Thermal runaway in a narrow discharge gap: one node and the full slab

When the heating in a discharge grows exponentially with gas temperature, conduction to the walls can balance it up to a definite heating strength and no further. We find this limit first with a single temperature node, then for the continuous profile, and compare the two.

Premises

Two plates at x = ±L/2 are held at the temperature Tw. They are taken as infinitely wide. The gas between them is at rest and loses heat by conduction alone, with a constant conductivity κ. The heat released per unit volume and time is assumed to be

q = q0 exp[b(T − Tw)],  (1)

with positive constants q0 and b. Thus q0 is the heating in gas at wall temperature. It is the control parameter, held fixed while the temperature adjusts. All results below rest on these premises.

A steady profile obeys κ d²T/dx² + q = 0. Define

θ = b(T − Tw),  ξ = 2x/L,  δ = b q0 L²/(4κ).

With primes for derivatives in ξ, the problem becomes

θ″ + δ e^θ = 0,  θ(−1) = θ(1) = 0.  (2)

The gap, the gas and the heating enter through the single number δ.

The smallest model: one node

Place one temperature node at the midplane and let it represent the central layer of thickness L/2. The two outer quarters of the gap are assigned to the walls. Per unit plate area, the node receives the power qL/2. It is joined to each wall by a conduction path of length L/2 and conductance 2κ/L, so it loses 4κ(T − Tw)/L in all. With a constant heat capacity C per unit volume,

C (L/2) dT/dt = (L/2) q0 exp[b(T − Tw)] − 4κ(T − Tw)/L.

In the scaled time τ = 4κt/(CL²) this reads

dθ/dτ = δ e^θ − 2θ.  (3)

The node is steady where the exponential heating curve meets the straight loss line:

δ e^θ = 2θ,  or  δ = 2θ e^(−θ).  (4)

The function 2θ e^(−θ) starts at zero, peaks at θ = 1 and decays to zero again. Its peak value is the limit of the one-node model:

δ1 = 2/e = 0.736,  reached at θ = 1.  (5)

For δ < δ1 there are two steady states. In closed form they are θ = −W(−δ/2), where the Lambert function W(z) solves W e^W = z. Its principal branch gives a cool state with θ < 1, and its other real branch gives a hot state with θ > 1. The two merge at δ = δ1, where the loss line is tangent to the heating curve.

To test stability, displace θ slightly from a steady value. By (3) and (4), the displacement grows at the rate

δ e^θ − 2 = 2(θ − 1).

The cool state is therefore stable and the hot state unstable.

For δ > δ1 the node has no steady state. The exponential lies on or above its tangent at θ = 1, so e^θ ≥ eθ, and (3) gives dθ/dτ ≥ (δ − δ1) e^θ. Integrating from θ = 0 at τ = 0 yields

e^(−θ) ≤ 1 − (δ − δ1)τ.

The model temperature thus diverges no later than τ = 1/(δ − δ1). This is thermal runaway.

The continuous slab

Equation (2) makes θ″ negative, so any solution is positive inside the gap and has a single maximum θ0, at some position ξ0. The value θ0 and the zero slope there fix the solution uniquely:

θ = θ0 − 2 ln cosh[a(ξ − ξ0)],  with 2a² = δ e^(θ0) and a > 0.

To verify it, differentiate twice: θ″ = −2a²/cosh²[a(ξ − ξ0)], which equals −δ e^θ. Equal wall temperatures require ξ0 = 0, and θ(1) = 0 then gives

θ0 = 2 ln cosh a,  δ = 2a²/cosh²a.  (6)

Every steady profile belongs to this family. As a runs from zero to infinity, θ0 rises without bound, while δ starts at zero and returns to zero. Its turning point follows from

d(ln δ)/da = 2(1 − a tanh a)/a.

The product a tanh a increases monotonically from zero to infinity, so δ has one maximum, at the root ac of

a tanh a = 1,  ac = 1.1997.

Using 1/cosh²a = 1 − tanh²a in (6), we obtain

δc = 2(ac² − 1) = 0.878,  θc = 2 ln cosh ac = 1.19.  (7)

This is the general statement. A steady conduction profile exists if and only if

b q0 L²/(4κ) ≤ 0.878.  (8)

Below the limit there are two profiles, a cool one with a < ac and a hot one with a > ac. They merge at the limit, where the central rise is 1.19/b. This is the largest rise on the cool branch, the branch that starts from T = Tw at zero heating.

Comparing the node with the slab

Eliminating a from (6) turns the slab into a balance for one variable, of the same form as (4):

δ e^(θ0) = G(θ0),  G(θ0) = 2 [arcosh(e^(θ0/2))]².

For small a, θ0 = a² − a⁴/6 + …, and hence G = 2θ0 + θ0²/3 + …. The loss line of the node is the first term of this series. Both models have two branches that merge, a limiting q0 proportional to κ/(bL²), and a limiting rise proportional to 1/b. They differ in the coefficients: the node puts the limit 16 percent too low and the rise at the limit 16 percent too low.

The sign of the error in the limit can be derived. Integrating (2) twice from the midplane gives

θ0 = δ ∫₀¹ (1 − ξ) e^θ dξ.

Replacing e^θ by its central value e^(θ0) reproduces (4). The node therefore acts like a slab heated everywhere at the rate of its hottest plane. Since θ < θ0 away from the centre, the slab has δ > 2θ0 e^(−θ0) at every θ0. Taking θ0 = 1 shows that δc > 2/e.

The heating strength δ that holds a steady state is plotted against the central rise θ0 for the slab and for the node. The curves agree at small θ0, and each climbs along its cool branch to a maximum and falls along its hot branch, so a given δ meets it twice below the maximum and never above. The node peaks at δ1 = 0.736 with θ0 = 1, while the slab curve lies higher and peaks at δc = 0.878 with θ0 = 1.19.

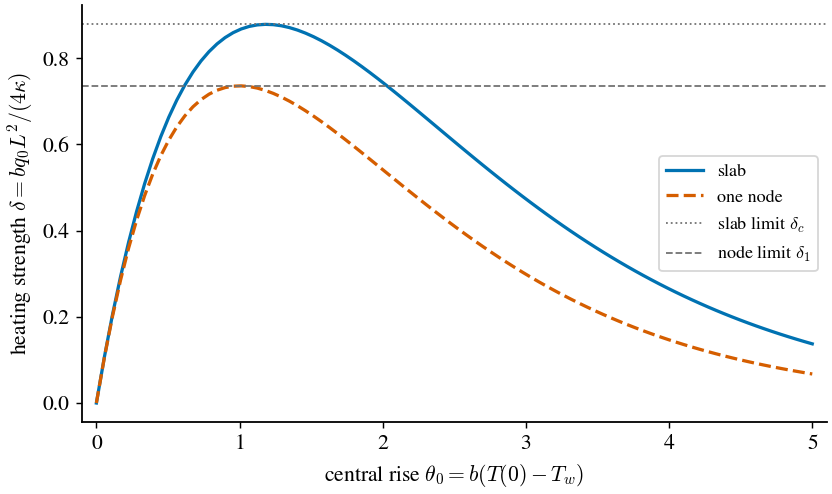

A single spatial mode supplies a bound from the other side. The function φ = cos(πξ/2) is positive inside the gap, vanishes at the walls and obeys φ″ = −(π²/4)φ. Multiply (2) by φ, integrate by parts twice across the gap, and use e^θ ≥ eθ:

(π²/4) ∫ θφ dξ = δ ∫ e^θ φ dξ ≥ δ e ∫ θφ dξ.

Every steady profile thus has δ ≤ π²/(4e). One node and one mode bracket the slab limit:

0.736 < 0.878 < 0.908.

Numbers for a narrow air gap

Consider a model plasma source for wafer surface treatment, with air as the process gas between cooled ceramic plates. The gap is 0.5 mm, the plate surfaces are held at 300 K, and the operating point is q0 = 15 W/cm³. We assume κ = 0.03 W/(m K) and b = 0.02 K⁻¹, so the results are those of the model and are not measured properties of air. These inputs give δ = 0.625, below both limits. Equations (4) to (7) yield:

Quantity | One node | Slab
Central rise, cool state (K) | 26.6 | 22.9
Central rise, hot state (K) | 84.2 | 122
Limiting q0 (W/cm³) | 17.7 | 21.1
Central rise at the limit (K) | 50 | 59.3

At the slab limit the midplane is at 359 K. Because δ grows as L², the operating point reaches this limit if the gap is widened to 0.593 mm at fixed q0. Warming the plates also uses up the margin. If the heating remains the same function of T, a wall warmer by ΔTw multiplies q0 by exp(bΔTw). The limit is then reached at ΔTw = ln(δc/δ)/b = 17.0 K.

The total power per unit plate area, P, equals the heat flux into both walls. The profile has |θ′| = 2a tanh a at each wall, so

P = [8κ/(bL)] a tanh a.

The cool profile at the operating point carries 1.02 W/cm². At the limit a tanh a = 1, and the power is 8κ/(bL) = 2.40 W/cm². Since P increases monotonically with a and without bound, each prescribed power corresponds to one steady profile, with q0 adjusted to match. The bound (8) therefore restricts q0. A steady profile carrying more than 8κ/(bL) lies on the hot branch, where q0 falls as the power rises.